\section{Emf of a mixed-conducting oxide between two oxygen activities}

An oxide membrane that conducts oxide ions, electrons and holes separates two gases with oxygen partial pressures $p_1$ and $p_2$. The open-circuit voltage follows from the chemical potential of oxygen and from the fraction of the conductivity carried by ions. The derivation is carried out for a model of erbium-stabilised bismuth oxide, $(\mathrm{Er}_y\mathrm{Bi}_{1-y})_2\mathrm{O}_3$.

\subsection{Premises and conventions}

\begin{enumerate}
\item The temperature $T$ is uniform, and all quantities vary along one coordinate $x$, from face 1 to face 2 of the membrane.
\item The cations are immobile. The mobile species are $\mathrm{O}^{2-}$, electrons and holes. Each is driven by the gradient of its own electrochemical potential, without cross-coefficients.
\item The reactions among oxygen, ions, electrons and holes are at local equilibrium at every $x$.
\item Each face is in equilibrium with its gas and, for electrons, with its metal electrode. The two electrode leads are of the same metal.
\item Oxygen is an ideal gas, with standard pressure $p^\circ=1$ bar.
\item The oxide remains a single phase throughout the range of oxygen activity considered.
\end{enumerate}

The molar electrochemical potential of species $k$ with charge number $z_k$ is
\begin{equation}
\tilde\mu_k=\mu_k+z_kF\phi ,
\label{eq:echem}
\end{equation}
where $\phi$ is the electric potential and $F$ is the Faraday constant. The emf is $E=\phi_2-\phi_1$, measured between the two leads, so that $E>0$ means that electrode 2 is positive.

\subsection{Oxygen potential and partial currents}

Local equilibrium of the reaction $\tfrac12\mathrm{O}_2+2e^-\rightleftharpoons\mathrm{O}^{2-}$ requires
\begin{equation}
\tfrac12\mu_{\mathrm{O}_2}+2\tilde\mu_e=\tilde\mu_{\mathrm{O}^{2-}} .
\label{eq:local}
\end{equation}
Inside the solid this equation defines $\mu_{\mathrm{O}_2}$. The combination $\tilde\mu_{\mathrm{O}^{2-}}-2\tilde\mu_e$ describes the addition of one neutral oxygen atom, so $\tfrac12\mu_{\mathrm{O}_2}$ is the partial molar Gibbs energy of oxygen in the oxide. The potential $\phi$ cancels from it. The local oxygen activity can therefore be expressed by the pressure $p$ of a gas that would be in equilibrium with the oxide at that point:
\begin{equation}
\mu_{\mathrm{O}_2}=\mu^\circ_{\mathrm{O}_2}+RT\ln\frac{p}{p^\circ}.
\label{eq:gas}
\end{equation}

A species with partial conductivity $\sigma_k$ carries the current density
\begin{equation}
i_k=-\frac{\sigma_k}{z_kF}\frac{d\tilde\mu_k}{dx}.
\label{eq:ohm}
\end{equation}
For uniform composition this reduces to Ohm's law, $i_k=-\sigma_k\,d\phi/dx$. With $z=-2$ for the ions,
\begin{equation}
i_{\rm ion}=\frac{\sigma_{\rm ion}}{2F}\frac{d\tilde\mu_{\mathrm{O}^{2-}}}{dx}.
\label{eq:iion}
\end{equation}
Equilibrium between electrons and holes gives $\tilde\mu_h=-\tilde\mu_e$. The hole current is then $-(\sigma_h/F)\,d\tilde\mu_h/dx=(\sigma_h/F)\,d\tilde\mu_e/dx$, which has the same form as the electron current. Their sum is
\begin{equation}
i_{\rm el}=\frac{\sigma_n+\sigma_h}{F}\frac{d\tilde\mu_e}{dx},
\label{eq:iel}
\end{equation}
where $\sigma_n$ and $\sigma_h$ are the electron and hole conductivities.

\subsection{The Wagner integral}

At open circuit, and with no space charge building up, the total current density vanishes at every $x$:
\begin{equation}
\frac{\sigma_{\rm ion}}{2}\frac{d\tilde\mu_{\mathrm{O}^{2-}}}{dx}
+(\sigma_n+\sigma_h)\frac{d\tilde\mu_e}{dx}=0 .
\label{eq:open}
\end{equation}
Differentiating \eqref{eq:local} and inserting the result for the ionic gradient gives
\begin{equation}
\frac{\sigma_{\rm ion}}{4}\frac{d\mu_{\mathrm{O}_2}}{dx}
+(\sigma_{\rm ion}+\sigma_n+\sigma_h)\frac{d\tilde\mu_e}{dx}=0 .
\end{equation}
With the ionic transference number
\begin{equation}
t_{\rm ion}=\frac{\sigma_{\rm ion}}{\sigma_{\rm ion}+\sigma_n+\sigma_h},
\label{eq:tdef}
\end{equation}
this becomes
\begin{equation}
\frac{d\tilde\mu_e}{dx}=-\frac{t_{\rm ion}}{4}\frac{d\mu_{\mathrm{O}_2}}{dx}.
\label{eq:grad}
\end{equation}

The electronic current at open circuit follows from \eqref{eq:iel} and \eqref{eq:grad}, and the ionic current is its negative:
\begin{equation}
i_{\rm ion}=-i_{\rm el}
=\frac{1}{4F}\,\frac{\sigma_{\rm ion}(\sigma_n+\sigma_h)}{\sigma_{\rm ion}+\sigma_n+\sigma_h}\,
\frac{d\mu_{\mathrm{O}_2}}{dx}.
\label{eq:leak}
\end{equation}
The ionic current points towards higher oxygen potential. Because the ions are negative, oxygen itself moves towards lower oxygen potential. Zero total current thus coexists with a flow of oxygen through the membrane whenever $\sigma_n+\sigma_h>0$ and the oxygen potential has a gradient. This is why equilibrium at the two faces had to be stated as a separate premise.

Each lead shares its electrochemical potential of electrons with the adjacent face. The leads are of the same metal at the same temperature, so their chemical potentials $\mu_e$ are equal. Equation \eqref{eq:echem} with $z=-1$ then gives $\tilde\mu_{e,2}-\tilde\mu_{e,1}=-F(\phi_2-\phi_1)$, or
\begin{equation}
E=-\frac{\tilde\mu_{e,2}-\tilde\mu_{e,1}}{F}.
\end{equation}
Integrating \eqref{eq:grad} across the membrane yields the Wagner integral
\begin{equation}
E=\frac{1}{4F}\int_{\mu_{\mathrm{O}_2}(p_1)}^{\mu_{\mathrm{O}_2}(p_2)}t_{\rm ion}\,d\mu_{\mathrm{O}_2}.
\label{eq:wagner}
\end{equation}
When $t_{\rm ion}$ is a function of $\mu_{\mathrm{O}_2}$ at fixed $T$, the integral depends on the two end values and not on the thickness or on the profile of oxygen potential in between. Differentiation with respect to the lower limit gives the local transference number from the slope of the emf:
\begin{equation}
t_{\rm ion}(p_1)=-\frac{4F}{RT}\left(\frac{\partial E}{\partial\ln p_1}\right)_{T,p_2}.
\label{eq:slope}
\end{equation}

\subsection{Pressure dependence of the conductivities}

In the model, $\mathrm{Er}^{3+}$ and $\mathrm{Bi}^{3+}$ share the cation sites of a fluorite lattice, which has two anion sites per cation. Charge balance requires $3/2$ oxide ions per cation, so one quarter of the anion sites are empty. Since both cations carry the same charge, this fraction does not depend on $y$.

Electrons and holes are taken to be so dilute that the accompanying changes in oxygen content leave the chemical potential $\mu_{\mathrm{O}^{2-}}$ and the ionic conductivity unchanged. They are also taken to be non-degenerate, with mobilities independent of $p$. The law of mass action for $\tfrac12\mathrm{O}_2+2e^-\rightleftharpoons\mathrm{O}^{2-}$, with constant ion activity absorbed into $K$, and that for electron--hole pairs are
\begin{equation}
n^2\left(\frac{p}{p^\circ}\right)^{1/2}=K,\qquad n\,c_h=K_i,
\end{equation}
where $n$ and $c_h$ are the electron and hole concentrations. Hence
\begin{equation}
n=K^{1/2}\left(\frac{p}{p^\circ}\right)^{-1/4},\qquad
c_h=\frac{K_i}{K^{1/2}}\left(\frac{p}{p^\circ}\right)^{1/4}.
\end{equation}
Constant mobilities carry these exponents over to the conductivities. Let $p_e$ be the pressure at which $\sigma_n=\sigma_{\rm ion}$, and $p_h$ the pressure at which $\sigma_h=\sigma_{\rm ion}$. Then
\begin{equation}
\sigma_n=\sigma_{\rm ion}\left(\frac{p_e}{p}\right)^{1/4},\qquad
\sigma_h=\sigma_{\rm ion}\left(\frac{p}{p_h}\right)^{1/4},
\end{equation}
and \eqref{eq:tdef} becomes
\begin{equation}
t_{\rm ion}=\left[1+\left(\frac{p_e}{p}\right)^{1/4}+\left(\frac{p}{p_h}\right)^{1/4}\right]^{-1}.
\label{eq:tp}
\end{equation}

\subsection{Evaluation of the integral}

Define the dimensionless quantities
\begin{equation}
\xi=\left(\frac{p}{p^\circ}\right)^{1/4},\quad
a=\left(\frac{p_e}{p^\circ}\right)^{1/4},\quad
b=\left(\frac{p_h}{p^\circ}\right)^{1/4},\quad
\varepsilon=\frac ab=\left(\frac{p_e}{p_h}\right)^{1/4}.
\end{equation}
From \eqref{eq:gas}, $d\mu_{\mathrm{O}_2}=RT\,d\ln p=4RT\,d\xi/\xi$. The factor 4 cancels that in \eqref{eq:wagner}, and
\begin{equation}
E=\frac{RT}{F}\int_{\xi_1}^{\xi_2}\frac{d\xi}{\xi+a+\xi^2/b}
=\frac{RT}{F}\int_{\xi_1}^{\xi_2}\frac{b\,d\xi}{\xi^2+b\xi+ab}.
\label{eq:xi}
\end{equation}

For $\varepsilon<1/4$ the denominator factorises as $(\xi+\alpha)(\xi+\beta)$ with $\alpha+\beta=b$ and $\alpha\beta=ab$. Writing $s=\sqrt{1-4\varepsilon}$, the two numbers are
\begin{equation}
\beta=\frac{b(1+s)}{2},\qquad \alpha=\frac{ab}{\beta}=\frac{2a}{1+s},\qquad \beta-\alpha=bs .
\end{equation}
The partial fractions
\begin{equation}
\frac{b}{(\xi+\alpha)(\xi+\beta)}=\frac1s\left(\frac1{\xi+\alpha}-\frac1{\xi+\beta}\right)
\end{equation}
then give the closed form
\begin{equation}
E=\frac{RT}{sF}\ln\frac{(\xi_2+\alpha)(\xi_1+\beta)}{(\xi_1+\alpha)(\xi_2+\beta)}.
\label{eq:closed}
\end{equation}

When $\varepsilon\to0$, one has $s\to1$, $\alpha/a\to1$ and $\beta/b\to1$. Replacing $s$, $\alpha$ and $\beta$ by $1$, $a$ and $b$ gives the Schmalzried formula
\begin{equation}
E_{\rm S}=\frac{RT}{F}\left[
\ln\frac{p_e^{1/4}+p_2^{1/4}}{p_e^{1/4}+p_1^{1/4}}
+\ln\frac{p_h^{1/4}+p_1^{1/4}}{p_h^{1/4}+p_2^{1/4}}\right].
\label{eq:schm}
\end{equation}
The standard pressure has cancelled from each ratio.

The error of this replacement can be bounded. Differentiating \eqref{eq:schm} with respect to $\xi_2$ shows that $E_{\rm S}$ is the integral of $(RT/F)[1/(\xi+a)-1/(\xi+b)]$. This integrand is related to that of \eqref{eq:xi} by
\begin{equation}
\frac1{\xi+a}-\frac1{\xi+b}
=(1-\varepsilon)\left[1-\frac{a\xi}{(\xi+a)(\xi+b)}\right]\frac{1}{\xi+a+\xi^2/b},
\label{eq:ratio}
\end{equation}
because $(\xi+a)(\xi+b)-a\xi=\xi^2+b\xi+ab$. Since $(\xi+a)(\xi+b)>b\xi$, the fraction in the bracket lies between $0$ and $\varepsilon$. For $\varepsilon<1$ and $p_1\neq p_2$ it follows that
\begin{equation}
(1-\varepsilon)^2<\frac{E_{\rm S}}{E}<1-\varepsilon .
\label{eq:bound}
\end{equation}
The Schmalzried formula thus underestimates the magnitude of the Wagner integral, by a relative amount between $\varepsilon$ and $2\varepsilon$. The condition for its use is $(p_e/p_h)^{1/4}\ll1$, which is stricter than $p_e\ll p_h$.

\subsection{Limiting cases}

If $(p_e/p)^{1/4}\ll1$ and $(p/p_h)^{1/4}\ll1$ at both faces, the first logarithm in \eqref{eq:schm} tends to $\ln(p_2/p_1)^{1/4}$ and the second to zero. The result is the Nernst equation for a four-electron transfer per $\mathrm{O}_2$:
\begin{equation}
E_{\rm N}=\frac{RT}{4F}\ln\frac{p_2}{p_1}.
\label{eq:nernst}
\end{equation}

If instead $p_1\to0$ at fixed $p_2$ and $p_e$, with $p_h\to\infty$, then
\begin{equation}
E_{\rm S}\to\frac{RT}{F}\ln\left[1+\left(\frac{p_2}{p_e}\right)^{1/4}\right].
\end{equation}
The emf of the model saturates, whereas $E_{\rm N}$ grows without bound.

\subsection{Illustration: stabilised bismuth oxide at reduced oxygen pressure}

Consider the model oxide at $T=900$~K. Face 2 is exposed to $p_2/p^\circ=0.2$, and face 1 to the reduced pressure $p_1/p^\circ=10^{-11}$. The characteristic pressures are assumed parameters of the model, $p_e/p^\circ=10^{-15}$ and $p_h/p^\circ=10^{7}$. The voltages below are therefore results for the model.

These values give $\varepsilon=10^{-5.5}$. By \eqref{eq:bound}, the relative error of the Schmalzried formula is below $2\times10^{-5.5}$. The thermal voltage is $RT/F=77.56$~mV, and \eqref{eq:schm} gives
\begin{equation}
E_{\rm S}=77.56\ \mathrm{mV}\times\left(5.835-0.0118\right)=451.6\ \mathrm{mV}.
\end{equation}
The Nernst equation \eqref{eq:nernst} gives $E_{\rm N}=459.9$~mV. Factoring $p_2^{1/4}/p_1^{1/4}$ out of the first logarithm in \eqref{eq:schm} separates the deficit into an electron and a hole part:
\begin{equation}
E_{\rm N}-E_{\rm S}=\frac{RT}{F}\left[
\ln\frac{1+(p_e/p_1)^{1/4}}{1+(p_e/p_2)^{1/4}}
+\ln\frac{1+(p_2/p_h)^{1/4}}{1+(p_1/p_h)^{1/4}}\right].
\end{equation}
The first term is 7.37~mV and the second is 0.914~mV, so the larger part of the deficit comes from electrons.

The ratio $E_{\rm S}/E_{\rm N}=0.982$ is, within the error bound above, the average of $t_{\rm ion}$ over $\ln p$ between the two faces. The local value from \eqref{eq:tp} is lower at the reduced face, $t_{\rm ion}(p_1)=0.909$, and higher at the other, $t_{\rm ion}(p_2)=0.988$. The electronic fraction $1-t_{\rm ion}$ at the reduced face is 5.05 times the fraction inferred from the average. In this model cell, a single emf reading thus understates the electronic conduction at the reduced face, while the slope in \eqref{eq:slope} gives its local value.

The emf $E_{\rm S}$ bends away from the Nernst line as $p_1$ falls towards $p_e$, and it levels off at still lower pressures. Both voltages are plotted against $\log_{10}(p_1/p^\circ)$ for the model oxide at $T=900$~K, with $p_2/p^\circ=0.2$, $p_e/p^\circ=10^{-15}$ and $p_h/p^\circ=10^{7}$ held fixed. The horizontal line marks the saturation value for $p_1\to0$ and $p_h\to\infty$, 638~mV.

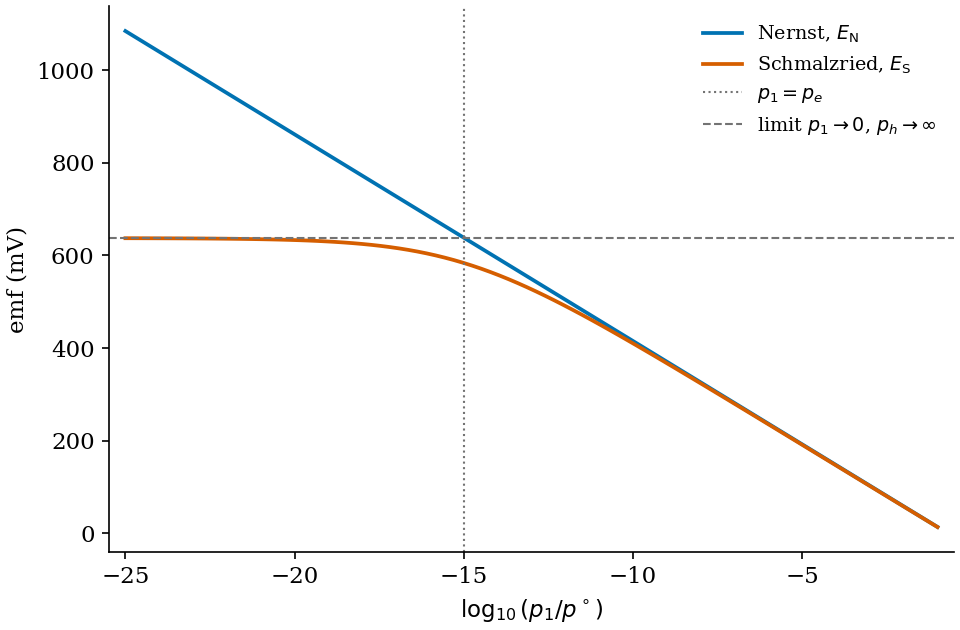

